Two panels show how electrons in a one-dimensional model respond to a weak, static potential wave. The lower band is full, the upper one empty, and a gap $E_g$ separates them. The electrons are treated as independent. The plotted quantity, $-\chi_{00}$, is the size of the density wave per unit of potential, both with wave vector $q$. Both panels share a logarithmic $q$ axis from 0.005 to 0.4 1/bohr.

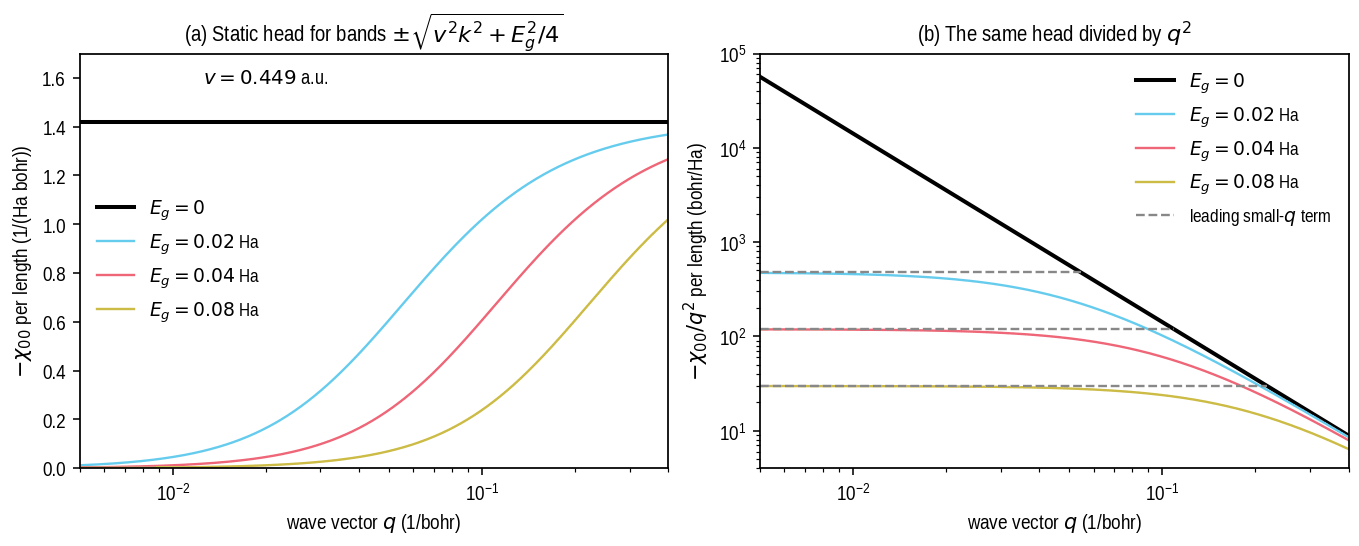

**Left panel, black line.** With no gap, the response is a horizontal line at about 1.4. However long the wave, the density answers equally strongly.

**Left panel, coloured curves.** Three S-shaped curves lie below it: light blue, salmon and yellow, for gaps of 0.02, 0.04 and 0.08 Ha. Each starts near zero and climbs towards the black line. Blue rises first and reaches half the black height near $q=0.06$. The others follow the same shape further right, each shifted by a factor of two in $q$. At the right edge blue has almost joined the black line, while yellow is still well below it.

**Right panel.** The same data are divided by $q^2$, on a logarithmic vertical axis. The black line now falls straight from upper left to lower right, through almost four powers of ten. The coloured curves start flat, then bend down towards it. Grey dashed lines extend the three flat levels until they meet the black line. The salmon level is near 120 bohr/Ha, with blue above it and yellow below, at equal spacings.

**What the flat parts mean.** A flat line after division by $q^2$ means that the response itself grows as $q^2$. A uniform potential cannot mix full and empty states, so the mixing starts in proportion to $q$, and it enters the response squared. The gap keeps the energy cost finite. The flat level is the polarizability per length: how easily a nearly uniform force displaces the electrons.

**What sets their heights.** The left panel already contains the answer. Doubling the gap shifts a curve to twice the $q$, so the same response appears at a $q^2$ four times larger. Its flat level must therefore be four times lower. From the salmon level this predicts $120/4=30$ for yellow and $4\times120=480$ for blue, which the dashed lines confirm. In this model, polarizability goes as $1/E_g^2$.

**Where an insulator begins to resemble a metal.** The blue curve's dashed line meets the black one near $q=0.055$ 1/bohr, a wavelength of $2\pi/0.055\approx114$ bohr. With the band speed $v=0.449$ a.u., the energy $vq$ there is about 0.025 Ha, close to the 0.02 Ha gap. For much longer waves the gap controls the response; for much shorter ones it hardly matters. "Insulating" thus describes a response at a given length scale, and the larger the gap, the shorter that scale.